How do I get E°(M³⁺/M²⁺) for aqua ions from V to Co out of a Born–Haber cycle?

I have a model series of octahedral aqua ions labelled V, Cr, Mn, Fe, Co. All valence electrons of an ion sit in the 3d shell, so M²⁺ has n = 3, 4, 5, 6, 7 d electrons and M³⁺ has n − 1. All parameters below are assumed values of this model, not data of the real elements.

• Third ionisation energy: I₃ = I₀ + b(n − 3) + κx, with I₀ = 27.0 eV and b = 1.2 eV. Each pair of d electrons with parallel spins contributes −κ to the energy, with κ = 1.0 eV, and x is the number of such pairs lost on ionisation. The remaining repulsion is the same for all arrangements of a given number of d electrons.
• Ligand-field splitting: Δ₂ = 1.2 eV for M²⁺ and Δ₃ = 2.2 eV for M³⁺. κ is the same in the gas and in solution.
• Born radii from V to Co:
  r₂ (M²⁺) = 1.52, 1.50, 1.48, 1.46, 1.44 Å
  r₃ (M³⁺) = 1.47, 1.45, 1.43, 1.41, 1.39 Å
• Assumed relative permittivity of the solvent: ε_r = 80.
• Assumed absolute potential of the standard hydrogen electrode (SHE): E_abs = 4.4 V, referred to an electron at rest in vacuum.

What are the five standard potentials against the SHE, and how far does the Fe value move if its r₃ is 0.01 Å larger?

ANSWER

Conventions: energies are per ion, and e is the positive elementary charge. Dividing an energy in eV by e gives a potential in V. Multiplying numerator and denominator by N_A gives the molar form with F = N_A e. The free energy of ionisation is set equal to the ionisation energy, and the surface potential of the solvent is set to zero.

1. The cycle

Take the metal to its aqua ion in three steps:

M(s) → M(g)    ΔG_sub
M(g) → Mᶻ⁺(g) + z e⁻(vacuum)    I₁ + … + I_z
Mᶻ⁺(g) → Mᶻ⁺(aq)    ΔG_hyd(z)

The reverse of the sum is the reduction of Mᶻ⁺ by vacuum electrons. For the hydrogen electrode, H⁺(aq) + e⁻(vacuum) → ½ H₂(g) has ΔG = −e E_abs. Subtracting z times this reaction removes the electrons and leaves

Mᶻ⁺(aq) + (z/2) H₂(g) → M(s) + z H⁺(aq),    ΔG = −z e E°.

Therefore

E°(Mᶻ⁺/M) = [ΔG_sub + I₁ + … + I_z + ΔG_hyd(z)]/(z e) − E_abs.

Free energies add, while potentials have to be weighted by the number of electrons:

E°(M³⁺/M²⁺) = 3 E°(M³⁺/M) − 2 E°(M²⁺/M).

Sublimation and the first two ionisations cancel:

E°(M³⁺/M²⁺) = [I₃ + ΔG_hyd(3) − ΔG_hyd(2)]/e − E_abs.    (1)

The hydration term is split as ΔG_hyd(z) = B_z + L_z + c. Here B_z is the Born energy and L_z the ligand-field energy. The constant c covers the change from the gas standard state to 1 mol/L. It is the same for both ions and drops out of (1).

2. The Born part

Charging a sphere of radius r in a medium of permittivity ε_r ε₀ from 0 to ze costs

∫ q dq/(4πε₀ε_r r) = z²e²/(8πε₀ε_r r).

Discharging the ion in vacuum and recharging it in the solvent gives

B_z = −(z²e²/(8πε₀r))(1 − 1/ε_r) = −z²α/r,

with α = (e²/(8πε₀))(1 − 1/ε_r) = 7.110 eV Å. The Born contribution to (1) is then

ΔB = B₃ − B₂ = −α(9/r₃ − 4/r₂).

3. The ligand-field part

An octahedral field splits the d shell into three t₂g and two e_g orbitals. Their mean energy is already part of the Born term, so 3E(t₂g) + 2E(e_g) = 0. With E(e_g) − E(t₂g) = Δ this gives E(t₂g) = −(2/5)Δ and E(e_g) = +(3/5)Δ.

The spin state comes next. Ions with d² and d³ keep parallel spins in t₂g, which minimises both the orbital and the exchange energy. For the others, start from high spin and move electrons from e_g into t₂g, pairing their spins. The energy changes by

d⁴: −Δ + 3κ
d⁵: −Δ + 4κ (one electron), −2Δ + 6κ (two)
d⁶: −Δ + 3κ (one electron), −2Δ + 4κ (two)
d⁷: −Δ + 2κ

Since Δ₂ < 2κ, every M²⁺ stays high spin. Since 2κ < Δ₃ < 3κ, the d⁶ ion Co³⁺ of the model becomes low spin, and the other M³⁺ ions do not.

L_z is counted from the gas-phase ground state, which has the largest possible number of parallel pairs. For Co³⁺ that number falls from 10 to 6, which costs 4κ. The difference ΔL = L₃ − L₂ is therefore

V (d²/d³): −(4/5)Δ₃ + (6/5)Δ₂
Cr (d³/d⁴): −(6/5)Δ₃ + (3/5)Δ₂
Mn (d⁴/d⁵): −(3/5)Δ₃
Fe (d⁵/d⁶): +(2/5)Δ₂
Co (d⁶/d⁷): −(12/5)Δ₃ + 4κ + (4/5)Δ₂

4. Ionisation energies

In the gas the numbers of parallel pairs for d² to d⁷ are 1, 3, 6, 10, 10, 11. Going from dⁿ to dⁿ⁻¹ thus loses x = 2, 3, 4, 0, 1 pairs from V to Co. For Fe this gives

I₃ = 27.0 eV + 3 × 1.2 eV + 0 = 30.60 eV.

5. Numbers

Fe in full:

B₃ = −9 × 7.110 eV Å / 1.41 Å = -45.38 eV
B₂ = −4 × 7.110 eV Å / 1.46 Å = -19.48 eV
ΔB = B₃ − B₂ = -25.90 eV
ΔL = (2/5) × 1.2 eV = 0.48 eV

E° = (I₃ + ΔB + ΔL)/e − E_abs = 5.18 V − 4.40 V = 0.78 V

The same steps for the whole series:

Couple | I₃ / eV | ΔB / eV | ΔL / eV | E° / V
V | 29.00 | -24.82 | -0.32 | -0.54
Cr | 31.20 | -25.17 | -1.92 | -0.29
Mn | 33.40 | -25.53 | -1.32 | 2.15
Fe | 30.60 | -25.90 | 0.48 | 0.78
Co | 32.80 | -26.29 | -0.32 | 1.79

6. Reading the result

The potentials rise in the order V < Cr < Fe < Co < Mn.

The drop from Mn to Fe has three parts. The ionisation energy falls by 4κ − b = 2.80 eV, because Mn²⁺ loses four parallel pairs and Fe²⁺ loses none. The ligand-field term rises by (3/5)Δ₃ + (2/5)Δ₂ = 1.80 eV. The Born term changes by -0.37 eV. Together they shift E° by -1.37 V.

The ligand field acts most strongly on Cr, where it lowers E° by 1.92 V. For Co, the change of Co³⁺ to low spin lowers E° by (2Δ₃ − 4κ)/e = 0.40 V compared with a high-spin ion.

Equation (1) is built up term by term along the series in the plot, with κ = 1.0 eV, Δ₂ = 1.2 eV and Δ₃ = 2.2 eV; the line without κx and ΔL interpolates the radii linearly between the ions. This line rises steadily from V to Co, and the exchange term κx lifts every couple except Fe above it, most of all Mn. The ligand field then lowers every potential except that of Fe, which it raises.

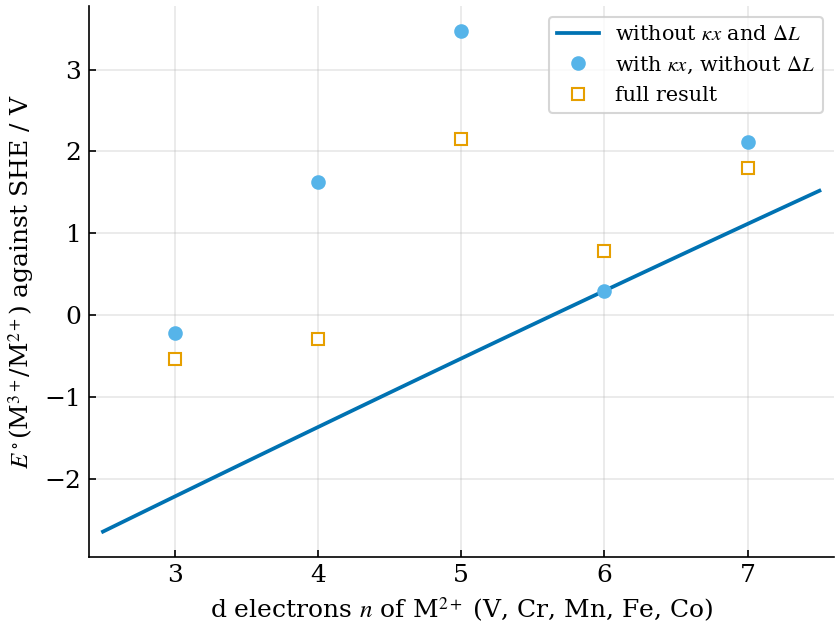

7. The radius

E° contains r₃ through −9α/(e r₃). Increasing r₃ by δ = 0.01 Å with all else fixed changes it by

δE° = (9α/e)[1/r₃ − 1/(r₃ + δ)] = +0.32 V for Fe.

A change of 0.71 % in one radius thus moves the potential by more than a third of its value. The reason is visible in the Fe row: E° is less than a twentieth of I₃/e, so it is a small difference of large terms.